Dear colleague,

The stress under your knife edge follows from a model with two angular modes. I solve it first for a square corner of the plate, then for a wedge of any angle, and finally for the straight edge.

**Premises and conventions**

The plate is a model photomask blank: a flat sheet of isotropic, linearly elastic glass with free faces, small strains and no body force. I use plane stress, with all fields averaged over the thickness. The knife touches the plate along a line across its thickness, and the force per unit thickness is $F$.

Put the origin at the contact. The $x$ axis runs along the bisector into the glass, and $\theta$ is measured from it towards $+y$. The glass fills the infinite wedge $|\theta|<\alpha$, with $0<\alpha\le\pi$, so that $\alpha$ is the half-angle. The knife exerts the force $(P,Q)=F(\cos\beta,\sin\beta)$ on the glass, where $\beta$ is the tilt from the bisector. Tension is positive.

**Why two modes suffice**

Look for a purely radial stress, $\sigma_{\theta\theta}=\sigma_{r\theta}=0$. The two flanks are then free of traction. Radial equilibrium reads

$$\frac{\partial\sigma_{rr}}{\partial r}+\frac{\sigma_{rr}}{r}=0,\qquad\text{so}\qquad \sigma_{rr}=\frac{f(\theta)}{r}.$$

Without body forces, compatibility requires $\nabla^2(\sigma_{rr}+\sigma_{\theta\theta})=0$. Inserting the radial stress gives

$$\frac{f''+f}{r^3}=0,\qquad\text{so}\qquad f=A\cos\theta+B\sin\theta .$$

The basis is complete for purely radial stress, because this second-order equation has two independent solutions. A trial addition $c\cos3\theta$, for instance, would leave $f''+f=-8c\cos3\theta$, which forces $c=0$.

The load fixes the two amplitudes. Cut out the sector inside radius $r$. The knife force and the traction on the arc must balance:

$$P+\int_{-\alpha}^{\alpha}f\cos\theta\,d\theta=0,\qquad Q+\int_{-\alpha}^{\alpha}f\sin\theta\,d\theta=0 .$$

The radial traction has no moment about the contact, so the moment balance holds for a line force without a couple.

**The square corner**

Let the knife press on a right-angled corner, $\alpha=\pi/4$. The product $\sin\theta\cos\theta$ is odd and integrates to zero. The balance becomes a diagonal $2\times2$ problem:

$$\begin{pmatrix}\frac{\pi}{4}+\frac12&0\\0&\frac{\pi}{4}-\frac12\end{pmatrix}\begin{pmatrix}A\\B\end{pmatrix}=-\begin{pmatrix}P\\Q\end{pmatrix}.$$

Hence

$$\sigma_{rr}=-\frac{4}{r}\left(\frac{P\cos\theta}{\pi+2}+\frac{Q\sin\theta}{\pi-2}\right).$$

Per unit force, the sideways amplitude is 4.50 times the axial one. The sideways force compresses the side towards which it points and stretches the other.

**The general wedge**

For any $\alpha$ in the stated range the diagonal entries are $\alpha\pm\tfrac12\sin2\alpha$. Both are positive, since $|\sin2\alpha|<2\alpha$. The same two lines of algebra give Michell's result:

$$\boxed{\sigma_{rr}=-\frac{2P\cos\theta}{r(2\alpha+\sin2\alpha)}-\frac{2Q\sin\theta}{r(2\alpha-\sin2\alpha)}}$$

Setting $\alpha=\pi/4$ returns the corner formula, so the model is the general statement at one angle. The elastic constants do not appear in the stress.

A question for your alignment is when a tilted knife begins to pull on a flank. Take $0\le\beta<\pi/2$ and $\alpha<\pi/2$. Then $\cos\theta>0$ throughout the wedge, and $f/\cos\theta=A+B\tan\theta$ is monotonic in $\theta$. Its largest value lies on the flank $\theta=-\alpha$. That flank turns tensile when $\beta$ exceeds $\beta_c$, where

$$\tan\beta_c=\cot\alpha\;\frac{2\alpha-\sin2\alpha}{2\alpha+\sin2\alpha}.$$

For the square corner $\beta_c$ is 12.5°. Below this tilt the whole corner is in radial compression.

The critical tilt rises with the half-angle, passes through a maximum at a wedge somewhat blunter than the square corner, and falls to zero at the straight edge. The curve shows $\beta_c$ against $\alpha$; it holds for any force and any distance from the contact. Above it the flank $\theta=-\alpha$ is in tension, and below it the whole wedge is in radial compression.

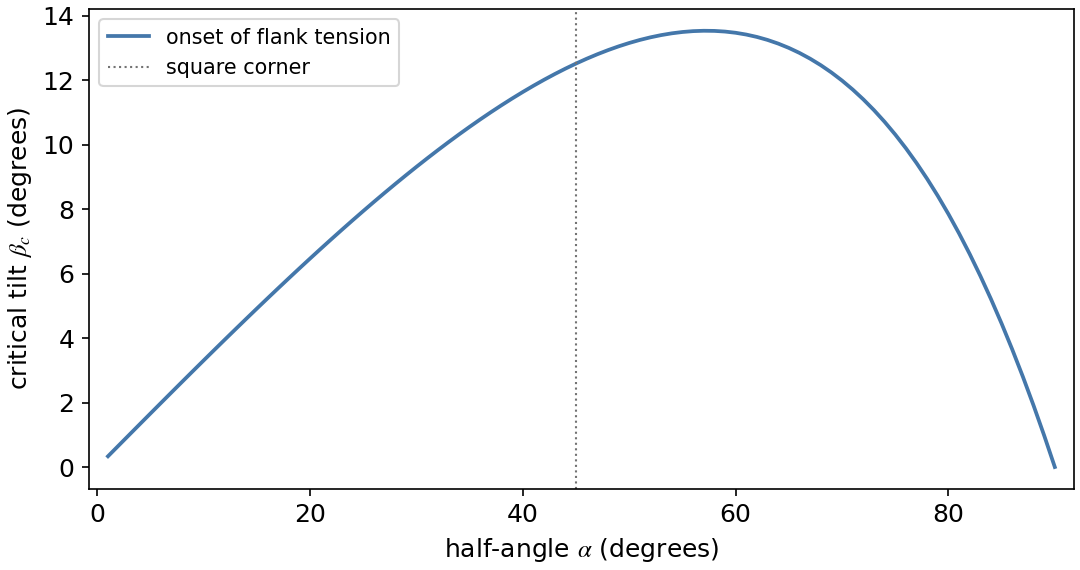

**The straight edge**

At $\alpha=\pi/2$ both diagonal entries equal $\pi/2$. The two modes respond equally, and the stress becomes

$$\sigma_{rr}=-\frac{2F}{\pi r}\cos(\theta-\beta).$$

It depends on direction through the angle from the line of force. For an upright knife, $\beta=0$, this is Flamant's field

$$\sigma_{rr}=-\frac{2P\cos\theta}{\pi r}.$$

A horizontal cut gives a separate check of the factor. At depth $x$ the normal stress is $\sigma_{xx}=\sigma_{rr}\cos^2\theta$, so

$$\int_{-\infty}^{\infty}\sigma_{xx}\,dy=-\frac{2P}{\pi}\int_{-\infty}^{\infty}\frac{x^3\,dy}{(x^2+y^2)^2}=-P .$$

Each horizontal plane therefore carries the full load.

**Numbers for your bench**

Take a force of 30 N on a plate 2 mm thick, so $F$ is 15.0 N/mm. Let the knife be tilted by 20°. At 2 mm from the contact the radial stresses, in MPa, are:

| Direction | Square corner | Straight edge |
|---|---:|---:|
| $\theta=-\alpha$ | 2.48 | 1.63 |
| $\theta=0$ | −5.48 | −4.49 |
| $\theta=+\alpha$ | −10.2 | −1.63 |

The tilt exceeds $\beta_c$, and the corner flank at $\theta=-\alpha$ is indeed in tension. This tension is larger than that on the straight edge under the same load.

**How the straight edge moves**

Return to the upright knife on the straight edge. Let $E$ be Young's modulus, $\nu$ Poisson's ratio and $k=2P/(\pi E)$. Hooke's law gives

$$\varepsilon_{rr}=-\frac{k\cos\theta}{r},\qquad \varepsilon_{\theta\theta}=\frac{\nu k\cos\theta}{r},\qquad \gamma_{r\theta}=0 .$$

Integrating the first strain over $r$ gives $u_r=-k\cos\theta\ln(r/r_0)+g(\theta)$. The second strain then determines $u_\theta$ up to a function of $r$, and zero shear requires

$$g''+g=-(1-\nu)k\cos\theta .$$

A particular solution is $g=-\tfrac12(1-\nu)k\,\theta\sin\theta$. The remaining freedom is rigid motion. With rotation and sideways translation set to zero,

$$u_r=-k\cos\theta\,\ln\frac{r}{r_0}-\frac{(1-\nu)k}{2}\,\theta\sin\theta,$$

$$u_\theta=k\sin\theta\,\ln\frac{r}{r_0}+\frac{(1+\nu)k}{2}\sin\theta-\frac{(1-\nu)k}{2}\,\theta\cos\theta .$$

The length $r_0$ sets the rigid translation along $x$. The infinite half-plane does not fix it, because the logarithm has no limit at large $r$. Please compare two points on the edge, therefore, rather than quote one absolute depth. A point at distance $r_1$ sinks deeper than one at $r_2>r_1$ on the same side by

$$\Delta=\frac{2P}{\pi E}\ln\frac{r_2}{r_1}.$$

Along the edge, $u_r(\pm\pi/2)=-(1-\nu)P/(2E)$, whatever the distance. Two marks placed symmetrically about the knife thus approach each other by $(1-\nu)P/E$.

For the model glass I assume $E$ = 70 GPa and $\nu$ = 0.2. With the same force per thickness and the knife upright, the sinking difference between 1 mm and 10 mm is 314 nm. The symmetric marks approach by 171 nm. The first value tests the logarithm, and the second tests the constant term.

With best regards,

Your theorist